# Covariant λ-SOAP kernel for the polarisability of a CO₂ model

## Problem

**Conventions.** The environment $X$ of a central atom is described by a real density

$$\rho_X(\mathbf r)=\sum_{nlm}c_{nlm}(X)\,\phi_n(r)\,Y_{lm}(\hat{\mathbf r}).$$

The radial functions $\phi_n$ are real and orthonormal with weight $r^2$, and every retained $l$ comes with all its $m$. Spherical harmonics and the real Clebsch–Gordan coefficients follow the Condon–Shortley convention. Rotations are active, $\rho_{RX}(\mathbf r)=\rho_X(R^{-1}\mathbf r)$, so that

$$c_{nlm}(RX)=\sum_p D^l_{mp}(R)\,c_{nlp}(X),$$

with unitary Wigner matrices $D^l$. With the invariant measure on SO(3) normalised to $\int dR=1$, the λ-SOAP (smooth overlap of atomic positions) kernel is the matrix

$$k^\lambda(X,X')=\int dR\;D^\lambda(R)\,\bigl|\langle\rho_X|\rho_{RX'}\rangle\bigr|^2. \tag{1}$$

A spherical tensor $T$ of rank $\lambda$ is predicted from training environments $X_J$ as

$$T(X)=\sum_J k^\lambda(X,X_J)\,\xi_J. \tag{2}$$

The weight vectors $\xi_J$ are fixed by requiring (2) to reproduce the training data, without regularisation.

**Model.** A model CO₂ molecule has its carbon atom at the origin and its oxygen atoms at $d\,\mathbf u_1$ and $d\,\mathbf u_2$, with an assumed bond length $d$ = 1.2 Å. For a bond angle $\theta$,

$$\mathbf u_{1,2}=\bigl(\cos\tfrac\theta2,\ \pm\sin\tfrac\theta2,\ 0\bigr),\qquad t=\cos\theta .$$

The density contains the two oxygen atoms, has one radial function, and is truncated to $l\le2$ after expansion of

$$\rho(\mathbf r)=\phi(r)\sum_{j=1}^2 g(\hat{\mathbf r}\cdot\mathbf u_j),\qquad g(\tau)\propto e^{\kappa\tau},\qquad 2\pi\int_{-1}^1 g\,d\tau=\sqrt{4\pi}.$$

Here $\kappa=d^2/\sigma^2$, with an assumed smearing width $\sigma$ = 0.6 Å. Polarisabilities are given as volumes, that is, divided by $4\pi\varepsilon_0$. The reference polarisability is assumed to be

$$\boldsymbol\alpha=a\,\mathbb 1+b\,(\mathbf u_1\mathbf u_1^T+\mathbf u_2\mathbf u_2^T)-s\,(\mathbf u_1\mathbf u_2^T+\mathbf u_2\mathbf u_1^T), \tag{3}$$

with assumed parameters $a$ = 2.0 Å³, $b$ = 0.8 Å³ and $s$ = 0.2 Å³. All numerical results belong to this model.

**Tasks.**

(a) Show that the kernel is covariant, and factorise it into features of $X$ and of $X'$.

(b) Extend the kernel to O(3) for a tensor of parity $(-1)^\lambda$ and find the selection rule.

(c) Obtain the kernels for $\lambda=0$ and $\lambda=2$ of the model in closed form.

(d) Train on geometry A ($\theta$ = 180°) and geometry B ($\theta$ = 120°). Predict the spherical components of the polarisability of geometry C ($\theta$ = 150°).

(e) Give the predicted Cartesian tensor of C after a rotation by $\beta$ = 30° about $z$, and derive its error against (3).

## Solution

### (a) Covariance and factorisation

Rotating both densities leaves their overlap unchanged, so

$$\langle\rho_{R_1X}|\rho_{RR_2X'}\rangle=\langle\rho_X|\rho_{QX'}\rangle,\qquad Q=R_1^{-1}RR_2 .$$

The measure is invariant, $dR=dQ$, and $D^\lambda(R)=D^\lambda(R_1)D^\lambda(Q)D^\lambda(R_2)^\dagger$. Substitution in (1) gives

$$\boxed{k^\lambda(R_1X,R_2X')=D^\lambda(R_1)\,k^\lambda(X,X')\,D^\lambda(R_2)^\dagger} \tag{4}$$

With $R_2$ equal to the identity, (2) then obeys $T(RX)=D^\lambda(R)\,T(X)$ for any weights.

To factorise the kernel, write $c=c(X)$ and $c'=c(X')$. The overlap is real and therefore equals its complex conjugate. Orthonormality of the basis gives

$$\langle\rho_X|\rho_{RX'}\rangle=\sum_{nlmp}c_{nlm}\,D^{l}_{mp}(R)^*\,c'^{\,*}_{nlp}.$$

Its square contains products of two Wigner matrices, which the Clebsch–Gordan series reduces:

$$D^l_{mp}D^{l'}_{m'p'}=\sum_L\langle lm;l'm'|L,m+m'\rangle\langle lp;l'p'|L,p+p'\rangle\,D^L_{m+m',\,p+p'}.$$

The orthogonality relation $\int dR\,D^\lambda_{\mu\nu}D^{L*}_{MN}=\delta_{\lambda L}\delta_{\mu M}\delta_{\nu N}/(2\lambda+1)$ selects $L=\lambda$:

$$\int dR\;D^\lambda_{\mu\nu}D^{l*}_{mp}D^{l'*}_{m'p'}=\frac{\langle lm;l'm'|\lambda\mu\rangle\langle lp;l'p'|\lambda\nu\rangle}{2\lambda+1}.$$

The sums over $m,m'$ now involve $X$, and the sums over $p,p'$ involve $X'$. They separate:

$$\boxed{k^\lambda_{\mu\nu}(X,X')=\frac1{2\lambda+1}\sum_{nn'll'}F^{\lambda\mu}_{nl,n'l'}(X)\,F^{\lambda\nu}_{nl,n'l'}(X')^*} \tag{5}$$

with the features

$$F^{\lambda\mu}_{nl,n'l'}=\sum_m\langle lm;l',\mu-m|\lambda\mu\rangle\,c_{nlm}\,c_{n'l',\mu-m}. \tag{6}$$

These vanish unless $|l-l'|\le\lambda\le l+l'$.

### (b) Inversion

Each element of O(3) is a rotation $R$ or a product $R\,\mathcal I$ with the inversion $\mathcal I$. On a tensor of parity $(-1)^\lambda$ the product acts as $(-1)^\lambda D^\lambda(R)$. The normalised average over O(3) is therefore

$$k^\lambda_{\mathrm{O(3)}}(X,X')=\tfrac12\bigl[k^\lambda(X,X')+(-1)^\lambda k^\lambda(X,\mathcal IX')\bigr].$$

Since $Y_{lm}(-\hat{\mathbf r})=(-1)^lY_{lm}(\hat{\mathbf r})$, inversion multiplies $c_{nlm}$ by $(-1)^l$ and the feature (6) by $(-1)^{l+l'}$. Each term of (5) acquires the factor

$$\tfrac12\bigl[1+(-1)^{l+l'+\lambda}\bigr].$$

**Only terms with even $l+l'+\lambda$ survive.** The proof of (4) carries over, because it uses the invariance of the overlap and of the measure and the representation property.

The polarisability (3) is symmetric, so it splits into $\lambda=0$ and $\lambda=2$. As a polar tensor of second rank it is unchanged by inversion, and both parts have parity $(-1)^\lambda=+1$. From here on, $k^\lambda$ denotes the O(3) kernel.

### (c) Kernels of the model

The index $n$ is dropped. Expanding $g$ in Legendre polynomials $P_l$ and using the addition theorem gives

$$c_{lm}=\sqrt{4\pi}\,w_l\sum_jY^*_{lm}(\mathbf u_j),\qquad w_l=\frac{\int_{-1}^1e^{\kappa\tau}P_l(\tau)\,d\tau}{\int_{-1}^1e^{\kappa\tau}\,d\tau}.$$

For $\kappa$ = 4 the integrals give $w_0=1$ and

$$w_1=\coth\kappa-\frac1\kappa=0.7507,\qquad w_2=1-\frac{3w_1}{\kappa}=0.4370.$$

The coefficients, features and kernels are dimensionless. The oxygen atoms have polar angle $\pi/2$ and azimuths $\pm\theta/2$, so $c_{10}=c_{2,\pm1}=0$ and

$$c_{00}=2,\quad c_{1,\pm1}=\mp\sqrt6\,w_1\cos\tfrac\theta2,\quad c_{20}=-\sqrt5\,w_2,\quad c_{2,\pm2}=\sqrt{\tfrac{15}2}\,w_2\,t .$$

**Rank 0.** With $\langle lm;l,-m|00\rangle=(-1)^{l-m}/\sqrt{2l+1}$ and $2\cos^2(\theta/2)=1+t$, the features with $l=l'=0,1,2$ are

$$4,\qquad -2\sqrt3\,w_1^2(1+t),\qquad \sqrt5\,w_2^2(1+3t^2).$$

Equation (5) gives

$$k^0(t,t')=16+12w_1^4(1+t)(1+t')+5w_2^4(1+3t^2)(1+3t'^2). \tag{7}$$

**Rank 2.** The triangle condition admits $(l,l')=(0,2)$, $(2,0)$, $(1,1)$, $(2,2)$, $(1,2)$ and $(2,1)$. The last two have odd $l+l'+\lambda$. For $(1,2)$ the component $\mu=1$ equals $\sqrt{15}\,w_1w_2(1-t)\cos(\theta/2)$, which is nonzero for B and C. These two pairs thus contribute to the SO(3) kernel, and the rule of (b) removes them.

For the four remaining pairs, the components $\mu=\pm1$ vanish and the components $\mu=\pm2$ are equal. Each feature is then a two-component vector $(F_0,F_+)$, where $F_+=(F_{\mu=2}+F_{\mu=-2})/\sqrt2$. The coefficients needed are

$$\langle00;2\mu|2\mu\rangle=\langle11;11|22\rangle=1,\qquad\langle11;1,-1|20\rangle=1/\sqrt6,$$

$$\langle22;20|22\rangle=\langle22;2,-2|20\rangle=-\langle20;20|20\rangle=\sqrt{2/7}.$$

For even $l+l'+\lambda$ they are unchanged by exchanging the two coupled momenta or by reversing all projections. Equation (6) yields

$$\mathbf F_{02}=\mathbf F_{20}=2\sqrt5\,w_2\begin{pmatrix}-1\\ \sqrt3\,t\end{pmatrix},\qquad \mathbf F_{11}=\sqrt6\,w_1^2(1+t)\begin{pmatrix}-1\\ \sqrt3\end{pmatrix},$$

$$\mathbf F_{22}=5\sqrt{\tfrac27}\,w_2^2\begin{pmatrix}3t^2-1\\ -2\sqrt3\,t\end{pmatrix},$$

where the subscripts are $l,l'$. Collect the angular dependence in a matrix $G$, and the squared prefactors divided by $2\lambda+1=5$ in a matrix $W$, counting $\mathbf F_{02}$ twice:

$$k^2(t,t')=G(t)\,W\,G(t')^T,\qquad G(t)=\begin{pmatrix}-1&-(1+t)&3t^2-1\\ \sqrt3\,t&\sqrt3\,(1+t)&-2\sqrt3\,t\end{pmatrix}, \tag{8}$$

$$W=\mathrm{diag}\bigl(8w_2^2,\ \tfrac65w_1^4,\ \tfrac{10}7w_2^4\bigr)=\mathrm{diag}\bigl(1.528,\ 0.3810,\ 0.05210\bigr).$$

### (d) Training and prediction

**Spherical components.** For a unit vector $\mathbf n$, define the components by

$$\mathbf n^T\boldsymbol\alpha\,\mathbf n=\bar\alpha+\sqrt{\tfrac{8\pi}{15}}\sum_\mu\alpha_\mu Y_{2\mu}(\mathbf n).$$

As expansion coefficients, the $\alpha_\mu$ rotate with $D^2$, like the $c_{2\mu}$. Comparing terms gives $\bar\alpha=\tfrac13\operatorname{tr}\boldsymbol\alpha$ and

$$\alpha_0=\frac{2\alpha_{zz}-\alpha_{xx}-\alpha_{yy}}{\sqrt6},\quad\alpha_{\pm1}=\mp\alpha_{xz}+i\alpha_{yz},\quad\alpha_{\pm2}=\frac{\alpha_{xx}-\alpha_{yy}}2\mp i\alpha_{xy}. \tag{9}$$

The tensor (3) is diagonal, with $\alpha_{xx}=a+(b-s)(1+t)$, $\alpha_{yy}=a+(b+s)(1-t)$ and $\alpha_{zz}=a$. With $\alpha_+=(\alpha_2+\alpha_{-2})/\sqrt2$,

$$\bar\alpha=a+\tfrac23(b-st),\qquad\alpha_0=-\sqrt{\tfrac23}\,(b-st),\qquad\alpha_+=\sqrt2\,(bt-s). \tag{10}$$

The rank-2 data thus lie in the same two-dimensional space as the features.

| Geometry | $t$ | $\bar\alpha$ (Å³) | $\alpha_0$ (Å³) | $\alpha_+$ (Å³) |
|---|---|---|---|---|
| A, training | $-1$ | 2.6667 | -0.8165 | -1.4142 |
| B, training | $-1/2$ | 2.6000 | -0.7348 | -0.8485 |
| C, reference | -0.8660 | 2.6488 | -0.7946 | -1.2626 |

**Rank 0.** Equations (2) and (7) give

$$\begin{pmatrix}18.9174&17.2764\\ 17.2764&17.5110\end{pmatrix}\begin{pmatrix}\xi_A\\ \xi_B\end{pmatrix}=\begin{pmatrix}2.6667\\ 2.6000\end{pmatrix}\text{Å}^3 .$$

The solution is $\xi_A$ = 0.05421 Å³ and $\xi_B$ = 0.09500 Å³. The kernels between C and the training geometries are $k^0_{CA}$ = 18.370 and $k^0_{CB}$ = 17.292, so

$$\boxed{\bar\alpha^{\rm pred}=k^0_{CA}\xi_A+k^0_{CB}\xi_B=2.639\ \text{Å}^3}$$

**Rank 2.** For the linear geometry A, the columns of $G(-1)$ are $-2\mathbf e$, $\mathbf 0$ and $4\mathbf e$, with the unit vector $\mathbf e=\tfrac12(1,\sqrt3)^T$. The data of A are $-2\sqrt{2/3}\,(b+s)\,\mathbf e$, along the same direction. Geometry A therefore supplies one equation and one weight, its component along $\mathbf e$, while B supplies two of each.

Stack the row $\mathbf e^TG(-1)$ and the two rows of $G(-\tfrac12)$, and order the data in the same way:

$$M=\begin{pmatrix}-2&0&4\\ -1&-\tfrac12&-\tfrac14\\ -\tfrac{\sqrt3}2&\tfrac{\sqrt3}2&\sqrt3\end{pmatrix},\qquad\mathbf y=\begin{pmatrix}-1.6330\\ -0.7348\\ -0.8485\end{pmatrix}\text{Å}^3 .$$

The training equations are $K\boldsymbol\xi=\mathbf y$ with $K=MWM^T$. Since $\det M=-9\sqrt3/4$ and $W$ has positive diagonal entries, $K$ is invertible:

$$K=\begin{pmatrix}6.9445&3.0034&3.0070\\ 3.0034&1.6262&1.1355\\ 3.0070&1.1355&1.5879\end{pmatrix},\qquad\boldsymbol\xi=\begin{pmatrix}0.3034\\ -0.4751\\ -0.7691\end{pmatrix}\text{Å}^3 .$$

The kernel between C and the training set is

$$G(t_C)WM^T=\begin{pmatrix}3.3159&1.5370&1.3916\\ 5.2084&2.2083&2.3319\end{pmatrix}.$$

Multiplying it by $\boldsymbol\xi$ gives

$$\boxed{\alpha_0^{\rm pred}=-0.7946\ \text{Å}^3,\qquad\alpha_+^{\rm pred}=-1.2626\ \text{Å}^3}$$

### (e) Rotated molecule and error

A rotation by $\beta$ about $z$ has $D^2_{\mu\nu}=\delta_{\mu\nu}e^{-i\mu\beta}$. By (4), the same weights leave $\bar\alpha$ and $\alpha_0$ unchanged and give $\alpha_{\pm2}=e^{\mp2i\beta}\alpha_+/\sqrt2$, where $\alpha_+$ is the unrotated value. Inverting (9) gives $\alpha_{xz}=\alpha_{yz}=0$ and

$$\alpha_{xx},\,\alpha_{yy}=\bar\alpha-\frac{\alpha_0}{\sqrt6}\pm\frac{\alpha_+\cos2\beta}{\sqrt2},\qquad\alpha_{zz}=\bar\alpha+\frac{2\alpha_0}{\sqrt6},\qquad\alpha_{xy}=\frac{\alpha_+\sin2\beta}{\sqrt2}.$$

With the predictions of (d),

$$\boxed{\boldsymbol\alpha^{\rm pred}=\begin{pmatrix}2.517&-0.773&0\\ -0.773&3.409&0\\ 0&0&1.990\end{pmatrix}\text{Å}^3}$$

**Error at rank 2.** Comparing (10) with (8) shows that, for every $t$, the reference is

$$\begin{pmatrix}\alpha_0\\ \alpha_+\end{pmatrix}=G(t)\,\mathbf v,\qquad\mathbf v=\sqrt{\tfrac23}\,(b+s,\ -s,\ 0)^T .$$

Hence $\mathbf y=M\mathbf v$, and the prediction is

$$G(t)\,WM^T(MWM^T)^{-1}M\mathbf v=G(t)\,\mathbf v .$$

The rank-2 part of (3) is thus reproduced exactly at every bond angle and, by (4), in every orientation.

**Error at rank 0.** By (7) the prediction is quadratic in $t$, and by (10) the reference is linear in $t$. Their difference is a quadratic that vanishes at the training points $t=-1$ and $t=-\tfrac12$. Its leading coefficient follows from the last term of (7):

$$\Delta(t)=\bar\alpha^{\rm pred}-\bar\alpha=15\,w_2^4\,\bigl(4\xi_A+\tfrac74\xi_B\bigr)(t+1)\bigl(t+\tfrac12\bigr).$$

For geometry C, $\Delta$ = −0.0103 Å³, a relative error of −0.39 % in $\bar\alpha$. The error of the Cartesian tensor is $\Delta\,\mathbb 1$: each diagonal element differs from (3) by $\Delta$, and the off-diagonal elements agree with (3).

The predicted $\bar\alpha$, plotted against the bond angle with the weights $\xi_A$ and $\xi_B$ held fixed, meets the reference (10) only at the training angles 120° and 180°. Between them, where C lies, it stays slightly below the reference. At smaller angles it turns upward while the reference keeps falling, so that for a right angle ($t=0$) the error has grown to $\Delta$ = 0.10 Å³.

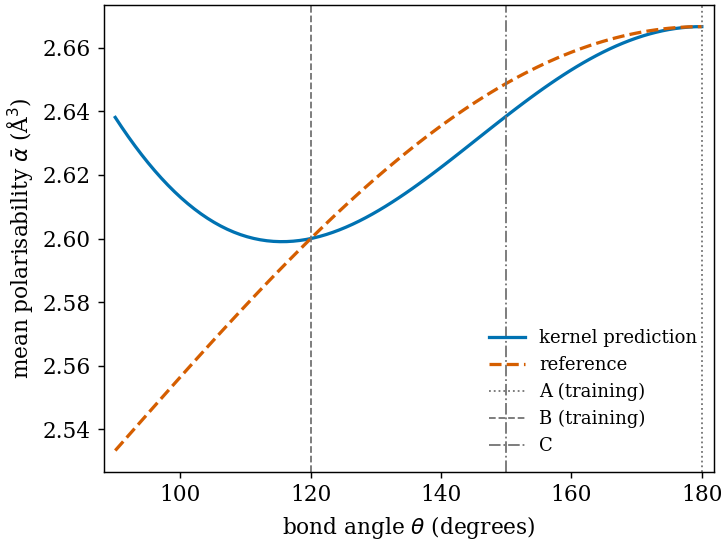

